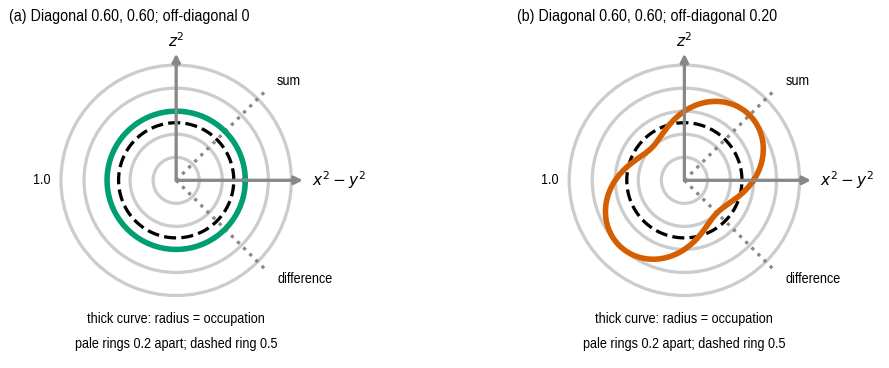

**The claim:** "The $x^2-y^2$ and $z^2$ orbitals are each 0.60 full. A DFT+U correction lowers orbitals that are more than half full, so it lowers every orbital that can be built from these two."

**Where it fails:** follow the dotted line marked "difference" in panel (b). The orange curve crosses it inside the dashed half-filling ring.

Each direction in the drawing stands for one normalized mixture of the two orbitals, and the radius of the thick curve is that mixture's occupation. These are directions in a space of orbitals, not in the crystal. On the two arrows the panels agree, and the claim uses only those two readings. The off-diagonal element of the occupation matrix shows up between the arrows: it fills the sum at the expense of the difference. For any two perpendicular directions the occupations still add up to 1.2, so a bulge along one must be paid for by a dent along the other.

The radius also gives an energy that isn't drawn. In Dudarev's form of DFT+U, the correction shifts an orbital of occupation $p$ by

$$\Delta\varepsilon=(U-J)\left(\tfrac12-p\right),$$

where $U$ is the mean repulsion between two electrons of opposite spin in the shell, and $U-J$ is the mean for two of equal spin. The bracket is the distance from the thick curve to the dashed ring, counted as positive when the curve lies inside. The occupations here belong to one spin of a model d shell, not to a particular material, and the model has $U-J\approx3.3$ eV.

Take the sum first. The orange curve reaches the 0.8 ring there, so

$$\Delta\varepsilon_{\text{sum}}\approx3.3\times(0.5-0.8)\approx-1.0\ \text{eV}.$$

Now read the radius along "difference" and put it into the same formula. You should find a shift of about a third of an eV, upwards. The correction therefore drives the two mixtures apart by about 1.3 eV. In panel (a), where the curve is a circle, the same procedure gives one common downward shift and no splitting at all.

These are the shifts for pure shell orbitals. A real Kohn–Sham state that lies only partly in the d shell feels the correction only through that part, and in a self-consistent calculation the rest of the potential responds as well.

The claim holds for panel (a). For panel (b), the diagonal occupations alone can't even give the sign of the shift for every mixture.